# Where do the corner weights of the tetrahedron method come from?

**Question.** I want the spin moment of fcc Ni, and also its d-projected part, from band energies and matrix elements on a k-mesh. In the linear tetrahedron method the occupied integral of a matrix element $X$ becomes $\sum_i w_iX_i$, a sum over the corner values. For a Fermi level between the two lowest corner energies I found

$$w_1=C\Big[4-(E_F-e_1)\Big(\frac1{e_{21}}+\frac1{e_{31}}+\frac1{e_{41}}\Big)\Big],\qquad w_{i}=C\,\frac{E_F-e_1}{e_{i1}}\quad(i=2,3,4).$$

How are these weights derived, what replaces them when $E_F$ lies higher, and why is each weight the derivative of an energy with respect to $e_i$? How would I use them for the moment?

---

**Answer.** The weight $w_i$ is the integral of the $i$-th barycentric coordinate over the occupied part of the tetrahedron. The same integral appears when the band energy measured from $E_F$ is differentiated with respect to $e_i$. One energy function therefore yields the weights of every branch.

## Premises and conventions

- The corners have energies $e_1\le e_2\le e_3\le e_4$ and matrix elements $X_1,\dots,X_4$. I write $e_{ij}=e_i-e_j$.
- Inside the tetrahedron both $e(\mathbf k)$ and $X(\mathbf k)$ are linear in $\mathbf k$.
- The temperature is zero: states with $e<E_F$ are occupied, one electron per state of given spin.
- $f$ is the volume of the tetrahedron divided by the volume of the Brillouin zone.

A point of the tetrahedron is $\mathbf k=\sum_i\lambda_i\mathbf k_i$ with $\lambda_i\ge0$ and $\sum_i\lambda_i=1$. Linearity gives

$$e=\sum_i\lambda_ie_i,\qquad X=\sum_i\lambda_iX_i .$$

Take $\lambda_2,\lambda_3,\lambda_4$ as independent variables, with $\lambda_1=1-\lambda_2-\lambda_3-\lambda_4$. They fill a simplex of volume $1/6$, and the map to $\mathbf k$ is linear, so the zone-normalised volume element is $6f\,d^3\lambda$. The occupied integral is then

$$I=6f\int X\,\theta(E_F-e)\,d^3\lambda=\sum_iw_iX_i,\qquad w_i=6f\int\lambda_i\,\theta(E_F-e)\,d^3\lambda. \tag{1}$$

Since $\sum_i\lambda_i=1$, the sum $\sum_iw_i$ is the number of electrons that the tetrahedron contributes.

## The weights are energy derivatives

Define

$$G=6f\int(e-E_F)\,\theta(E_F-e)\,d^3\lambda=-6f\int\max(E_F-e,0)\,d^3\lambda. \tag{2}$$

Let the four corner energies not all equal $E_F$. The set $e=E_F$ is then at most a planar section and has zero volume. Everywhere else the integrand can be differentiated:

$$\frac{\partial}{\partial e_i}\big[-\max(E_F-e,0)\big]=\theta(E_F-e)\,\frac{\partial e}{\partial e_i}=\lambda_i\,\theta(E_F-e).$$

The difference quotients of the integrand are bounded by $\lambda_i\le1$, so dominated convergence allows the derivative under the integral. Comparison with (1) gives

$$\boxed{\;w_i=\left.\frac{\partial G}{\partial e_i}\right|_{E_F}\;} \tag{3}$$

No assumption about the position of $E_F$ among the corner energies entered, so (3) holds in every branch. The motion of the Fermi surface contributes nothing, because the integrand $e-E_F$ vanishes there.

The same argument applied to $E_F$ gives $\partial G/\partial E_F=-\sum_iw_i$.

**Fixed electron number.** Let $G$ and $w_i$ now be summed over all tetrahedra and bands, and let $E_F$ be set by $\sum_iw_i=N$. The band energy is $E_b=G+E_FN$. Where $E_F$ is a differentiable function of the corner energies,

$$\frac{\partial E_b}{\partial e_i}=w_i+\Big(\frac{\partial G}{\partial E_F}+N\Big)\frac{\partial E_F}{\partial e_i}=w_i, \tag{4}$$

because the bracket is zero. This is the variational origin of the weights: the energy is stationary with respect to $E_F$. If a perturbation shifts each corner energy by $sX_i$, the chain rule gives

$$\frac{dE_b}{ds}=\sum_iw_iX_i. \tag{5}$$

The occupied integral of $X$ is thus the first-order response of the interpolated band energy.

## Lowest branch: $e_1<E_F<e_2$

Put $u=E_F-e_1$ and $t_i=u/e_{i1}$ for $i=2,3,4$. The occupied region is

$$\lambda_2,\lambda_3,\lambda_4\ge0,\qquad \frac{\lambda_2}{t_2}+\frac{\lambda_3}{t_3}+\frac{\lambda_4}{t_4}\le1 .$$

Every $t_i$ is below 1, so $\lambda_2+\lambda_3+\lambda_4<1$ follows and the condition $\lambda_1\ge0$ adds no restriction. Substitute $\lambda_i=t_iy_i$. The Jacobian is $t_2t_3t_4$ and the $y_i$ fill the standard simplex, for which

$$\int d^3y=\frac16,\qquad \int y_i\,d^3y=\frac1{24}.$$

For $i=2,3,4$, equation (1) becomes

$$w_i=6f\,t_2t_3t_4\,\frac{t_i}{24}=C\,\frac{E_F-e_1}{e_{i1}},\qquad C=\frac f4\,\frac{(E_F-e_1)^3}{e_{21}e_{31}e_{41}}. \tag{6}$$

For the first corner, $\lambda_1=1-\sum_{i\ge2}t_iy_i$ gives

$$w_1=6f\,t_2t_3t_4\Big[\frac16-\frac{t_2+t_3+t_4}{24}\Big]=C\Big[4-(E_F-e_1)\Big(\frac1{e_{21}}+\frac1{e_{31}}+\frac1{e_{41}}\Big)\Big]. \tag{7}$$

The sum of the four weights is $4C=f\,t_2t_3t_4$, the occupied volume fraction.

Now the energy route. In the occupied region $e-E_F=-u(1-y_2-y_3-y_4)$, so

$$G=-6f\,t_2t_3t_4\,u\Big(\frac16-\frac3{24}\Big)=-Cu=-\frac f4\,\frac{(E_F-e_1)^4}{e_{21}e_{31}e_{41}}. \tag{8}$$

Raising $e_1$ lowers the numerator, which contributes $+4C$, and shrinks the three denominators, which contributes $-Cu\sum_{i\ge2}1/e_{i1}$. The total is (7). Raising $e_i$ with $i\ge2$ enlarges one denominator and gives $+Cu/e_{i1}$, which is (6).

## Middle branch: $e_1<e_2<E_F<e_3$

Write $u_1=E_F-e_1$ and $u_2=E_F-e_2$. The region $\lambda_2,\lambda_3,\lambda_4\ge0$, $e\le E_F$ is still a tetrahedron, and its integral is still (8), since that calculation used no condition on $\lambda_1$. Now $t_2>1$, so the region sticks out through the face $\lambda_1=0$. The excess must be subtracted.

In the excess put $\mu=-\lambda_1\ge0$. Then $\lambda_2=1+\mu-\lambda_3-\lambda_4$ and

$$e-E_F=-u_2+\mu\,e_{21}+\lambda_3e_{32}+\lambda_4e_{42}\le0 .$$

This inequality and $u_2<e_{32}\le e_{42}$ imply $\lambda_3+\lambda_4<1$, hence $\lambda_2>0$ automatically. The excess is therefore a tetrahedron in the variables $\mu,\lambda_3,\lambda_4\ge0$. The change from $\lambda_2$ to $\mu$ has unit Jacobian, and the integral has the form of (8) with new edges. Subtracting it gives

$$G=-Au_1+Bu_2,\qquad A=\frac f4\frac{u_1^3}{e_{21}e_{31}e_{41}},\quad B=\frac f4\frac{u_2^3}{e_{21}e_{32}e_{42}}. \tag{9}$$

Differentiation according to (3) yields

$$\begin{aligned}
w_1&=A\Big[4-u_1\Big(\frac1{e_{21}}+\frac1{e_{31}}+\frac1{e_{41}}\Big)\Big]+\frac{Bu_2}{e_{21}},\\
w_2&=\frac{Au_1}{e_{21}}-B\Big[4+u_2\Big(\frac1{e_{21}}-\frac1{e_{32}}-\frac1{e_{42}}\Big)\Big],\\
w_3&=\frac{Au_1}{e_{31}}-\frac{Bu_2}{e_{32}},\qquad
w_4=\frac{Au_1}{e_{41}}-\frac{Bu_2}{e_{42}} .
\end{aligned}\tag{10}$$

## Highest branch: $e_3<E_F<e_4$

The empty region is now a small tetrahedron at corner 4. Put $v=e_4-E_F$. The full tetrahedron contributes $f(\bar e-E_F)$, where $\bar e$ is the mean of the corner energies. The empty part contributes $+Dv$ by the calculation behind (8), with the energy axis reversed. Hence

$$G=f(\bar e-E_F)-Dv,\qquad D=\frac f4\,\frac{v^3}{e_{41}e_{42}e_{43}},$$

and (3) gives

$$w_i=\frac f4-\frac{Dv}{e_{4i}}\;(i=1,2,3),\qquad w_4=\frac f4-D\Big[4-v\Big(\frac1{e_{41}}+\frac1{e_{42}}+\frac1{e_{43}}\Big)\Big]. \tag{11}$$

For $E_F<e_1$ all weights vanish. For $E_F>e_4$ every weight is $f/4$.

The plot below shows the four weights, divided by $f$, as $E_F$ rises from $e_1$ to $e_4$ in a tetrahedron with $e_{31}=2e_{21}$ and $e_{41}=4e_{21}$. The branches join continuously at $e_2$ and $e_3$. In the partly filled tetrahedron a corner of lower energy has the larger weight, and all four weights meet at $f/4$ when $E_F$ reaches $e_4$.

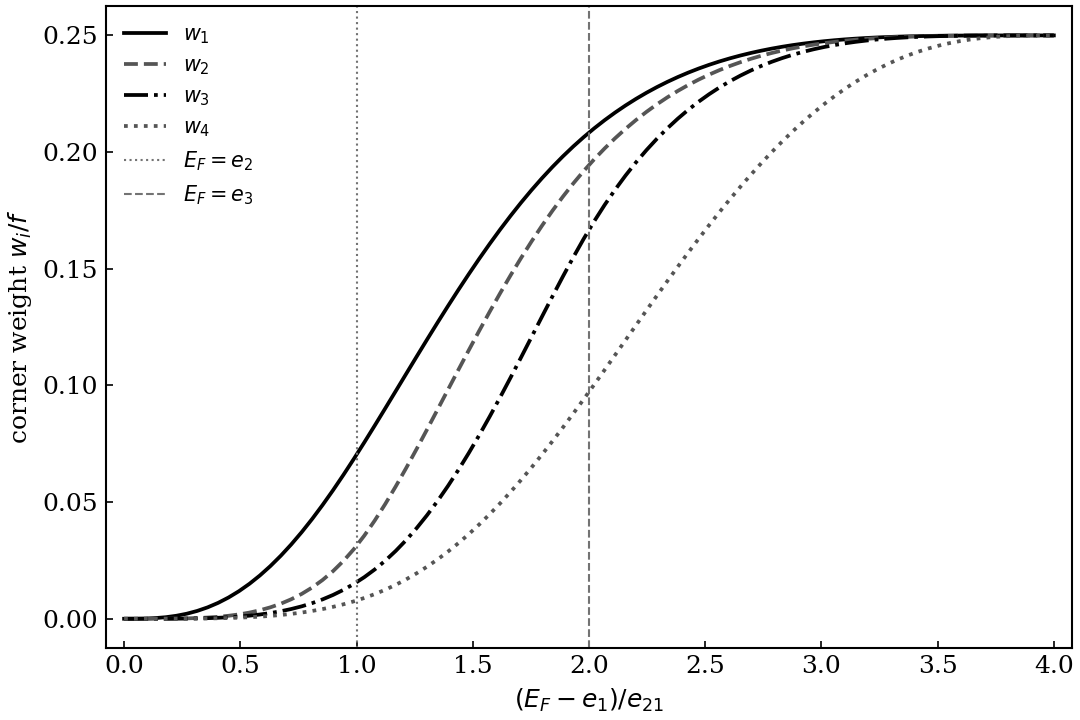

## Illustration: a model for the moment of fcc Ni

**The mesh.** Take the mesh $\mathbf k=\tfrac12(n_1\mathbf b_1+n_2\mathbf b_2+n_3\mathbf b_3)$ with $n_j\in\{0,1\}$ and $\mathbf b_j$ the primitive reciprocal vectors of the fcc lattice. Its 8 points are one Γ (all $n_j=0$), three X (two of the $n_j$ equal to 1) and four L (an odd number equal to 1).

Cut every mesh cell into 6 tetrahedra of equal volume. Each one follows a path from a cell corner along the three half-vectors $\mathbf b_j/2$, taken in one of the 6 orders. Every step flips one $n_j$, modulo reciprocal vectors, so odd and even points alternate. Each tetrahedron thus has two L corners and two different even corners from the set of four, Γ and the three X.

The cutting is invariant under mesh translations, so each even point belongs to equally many tetrahedra. As each tetrahedron holds 2 of the 4 even points, half of the tetrahedra contain Γ. Their corners are Γ, L, L, X and their total weight is $f=1/2$. The other half have corners L, L, X, X.

**The bands.** The model has one full majority-spin band and one partly filled minority-spin band, with one atom per primitive cell. With the spin $g$-factor set to 2 and the majority moment counted as positive, the moment is $m=\mu_B(1-N)$, where $N$ is the minority occupation. The compiled spin moment of fcc Ni, 0.57 $\mu_B$ per atom (Ekholm 2018), fixes $N$ = 0.430.

The minority energies, measured from Γ, are assumed to be $\varepsilon_L$ = 0.5 eV and $\varepsilon_X$ = 0.55 eV. The d-weights of the states, equal for both spins, are assumed to be $x_\Gamma$ = 0.5, $x_L$ = 0.9 and $x_X$ = 0.95. What follows is a property of this model.

**The Fermi level.** Suppose $E_F$ lies between Γ and L. The tetrahedra without Γ are then empty, and those with Γ are in the lowest branch with $u=E_F$. The condition $4C=N$ reads

$$\frac12\,\frac{u^3}{\varepsilon_L^2\,\varepsilon_X}=N\quad\Longrightarrow\quad u=\big(2N\varepsilon_L^2\varepsilon_X\big)^{1/3}.$$

This gives $u$ = 0.491 eV, which is below $\varepsilon_L$, so the supposition is consistent.

**The weights.** Adding equal corners in (6) and (7) gives the minority weights

$$W_\Gamma=C\Big[4-u\Big(\frac2{\varepsilon_L}+\frac1{\varepsilon_X}\Big)\Big],\qquad W_L=\frac{2Cu}{\varepsilon_L},\qquad W_X=\frac{Cu}{\varepsilon_X},\qquad C=\frac N4 .$$

In the full majority band each mesh point has weight $1/8$, so the three classes have weights $g_\Gamma=1/8$, $g_L=1/2$ and $g_X=3/8$.

| Class | Majority weight $g$ | Minority weight $W$ | Difference $g-W$ |
|---|---|---|---|
| Γ | 1/8 | 0.123 | 0.00199 |
| L | 1/2 | 0.211 | 0.289 |
| X | 3/8 | 0.0959 | 0.279 |

**The d-projected moment.** With $X=x$ in the occupied integral of each spin,

$$m_d=\mu_B\sum_{K}(g_K-W_K)\,x_K ,$$

which gives $m_d$ = 0.526 $\mu_B$ per atom.

Multiplying the total moment by the zone average $\sum_Kg_Kx_K$ would instead give 0.495 $\mu_B$. The corner weights give the larger value, because they place the unpaired electrons almost entirely at L and X, where the assumed d-weight is higher than at Γ.

**Check through the energy.** Shift the minority energies by $s\,x_K$ at fixed $N$. From (8) with $4C=N$, the band energy in the lowest branch is $E_b=-Cu+(e_1+u)N=Ne_1+\tfrac34Nu$, so

$$E_b(s)=N s x_\Gamma+\tfrac34N\Big\{2N\big[\varepsilon_L+s(x_L-x_\Gamma)\big]^2\big[\varepsilon_X+s(x_X-x_\Gamma)\big]\Big\}^{1/3}.$$

Its slope at $s=0$ is 0.343. The weighted sum $\sum_KW_Kx_K$ is 0.343, the same number, as (5) requires. Subtracting it from the majority sum $\sum_Kg_Kx_K$ = 0.869 returns $m_d/\mu_B$ = 0.526.